When a transistor is held under gate bias, defects in its oxide capture charge and the threshold voltage drifts. Each defect must be reached over its own thermal barrier. After a stress time $t$ at absolute temperature $T$, essentially all barriers up to

$$E = kT\,\ln(t/t_0)$$

have been crossed. Here $k$ is Boltzmann's constant and $t_0$ a microscopic attempt time, taken as $8\times10^{-11}$ s. Time and temperature thus enter the damage only through $E$. The figure puts this to work for a model p-channel transistor with a Gaussian distribution of barriers, whose mean falls linearly with oxide field while its width stays fixed. Recovery after stress is left out. Panel (a) converts a tolerated shift into a barrier, and panel (b) converts that barrier into a time.

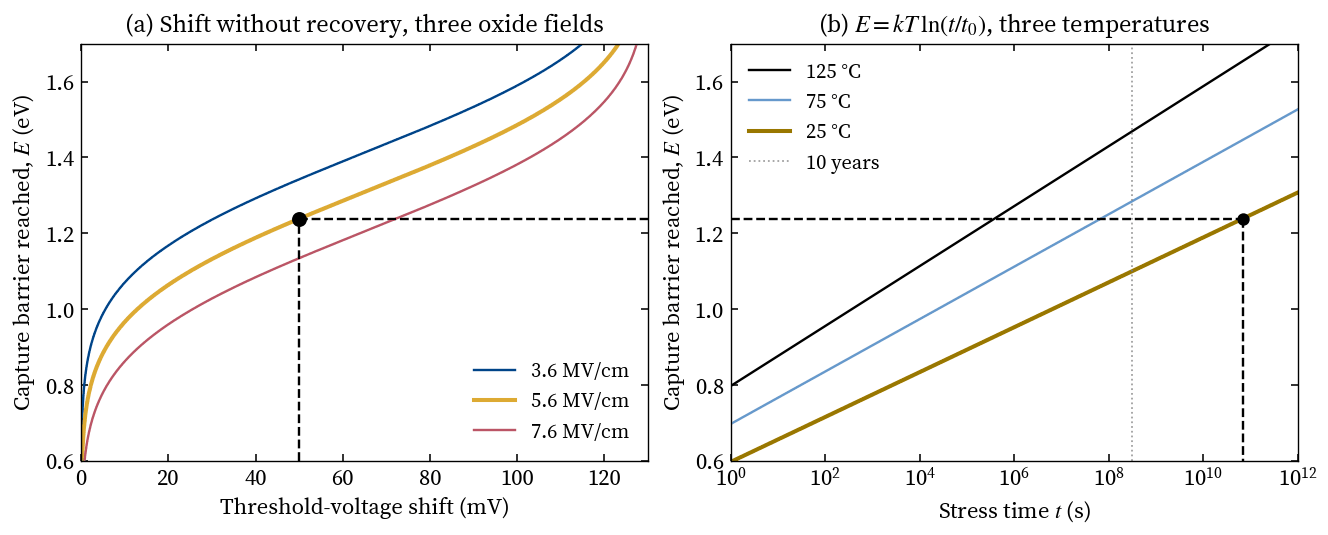

Follow the dashed path from a 50 mV shift on the yellow curve into panel (b). The horizontal dashed line is a line of equal damage: wherever it meets a temperature line, the same defects have been filled. Its crossings with the 125 °C and 25 °C lines lie a little over five decades apart in time.

Now repeat the construction for a tolerance of 10 mV. The yellow curve gives a barrier near 0.97 eV, and at that height the same two lines are only about four decades apart. The lines of panel (b) fan out from a common origin, $E=0$ at $t=t_0$, far beyond the left edge. Heating therefore rescales $\ln(t/t_0)$ instead of shifting it by a constant, and the separation of two isotherms on the logarithmic axis grows in proportion to $E$:

$$\ln\frac{t_1}{t_2}=\frac{E}{k}\left(\frac{1}{T_1}-\frac{1}{T_2}\right),$$

where $t_1$ and $t_2$ are the times to the same shift at temperatures $T_1$ and $T_2$. The activation energy of the time to a given shift is the barrier reached at that shift. An acceleration factor measured at 10 mV and carried over to 50 mV would here be too small by more than a factor of ten.

The law becomes most convenient when the time is fixed and the temperature is the unknown. Along the dotted ten-year line, $E$ is proportional to absolute temperature, so one isotherm calibrates all the others. Suppose the device at 5.6 MV/cm may drift by 50 mV in ten years. How hot may it run? Let $E_{10}$ be the height at which the 25 °C line crosses the dotted line, and $E^*$ the height of the dashed line. Then

$$T_{\max}=298\ \text{K}\times\frac{E^*}{E_{10}}.$$

With both heights read from panel (b), this gives about 336 K, or a little over 60 °C. An error of 0.01 eV in either reading moves the result by only about 3 K.

The field enters just as simply. The three curves in panel (a) are vertical copies of one another, displaced by 0.104 eV for each step of 2 MV/cm. Dividing the displacement per unit field by $k\ln(t/t_0)$, which is $3.69\times10^{-3}$ eV/K at ten years, gives the exchange rate between field and temperature:

$$\frac{0.052\ \text{eV per MV/cm}}{3.69\times10^{-3}\ \text{eV/K}}\approx 14\ \text{K per MV/cm}.$$

Each MV/cm removed from the oxide allows the device to run 14 K hotter for the same ten-year shift. Because the displacement is the same all along the curves, this rate holds for any tolerated shift. It does depend on the chosen lifetime, though only logarithmically.

**A case to try.** A circuit tolerates 80 mV after ten years, but its oxide works at 7.6 MV/cm. Find the barrier on the appropriate curve in panel (a), carry it to the dotted line in panel (b), and scale from the 25 °C line to obtain the highest permissible temperature. Your point on the dotted line should fall just below one of the isotherms already drawn. Then use the exchange rate to find the limit at 5.6 MV/cm, and check it by reading the yellow curve directly.

Time and hardware: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
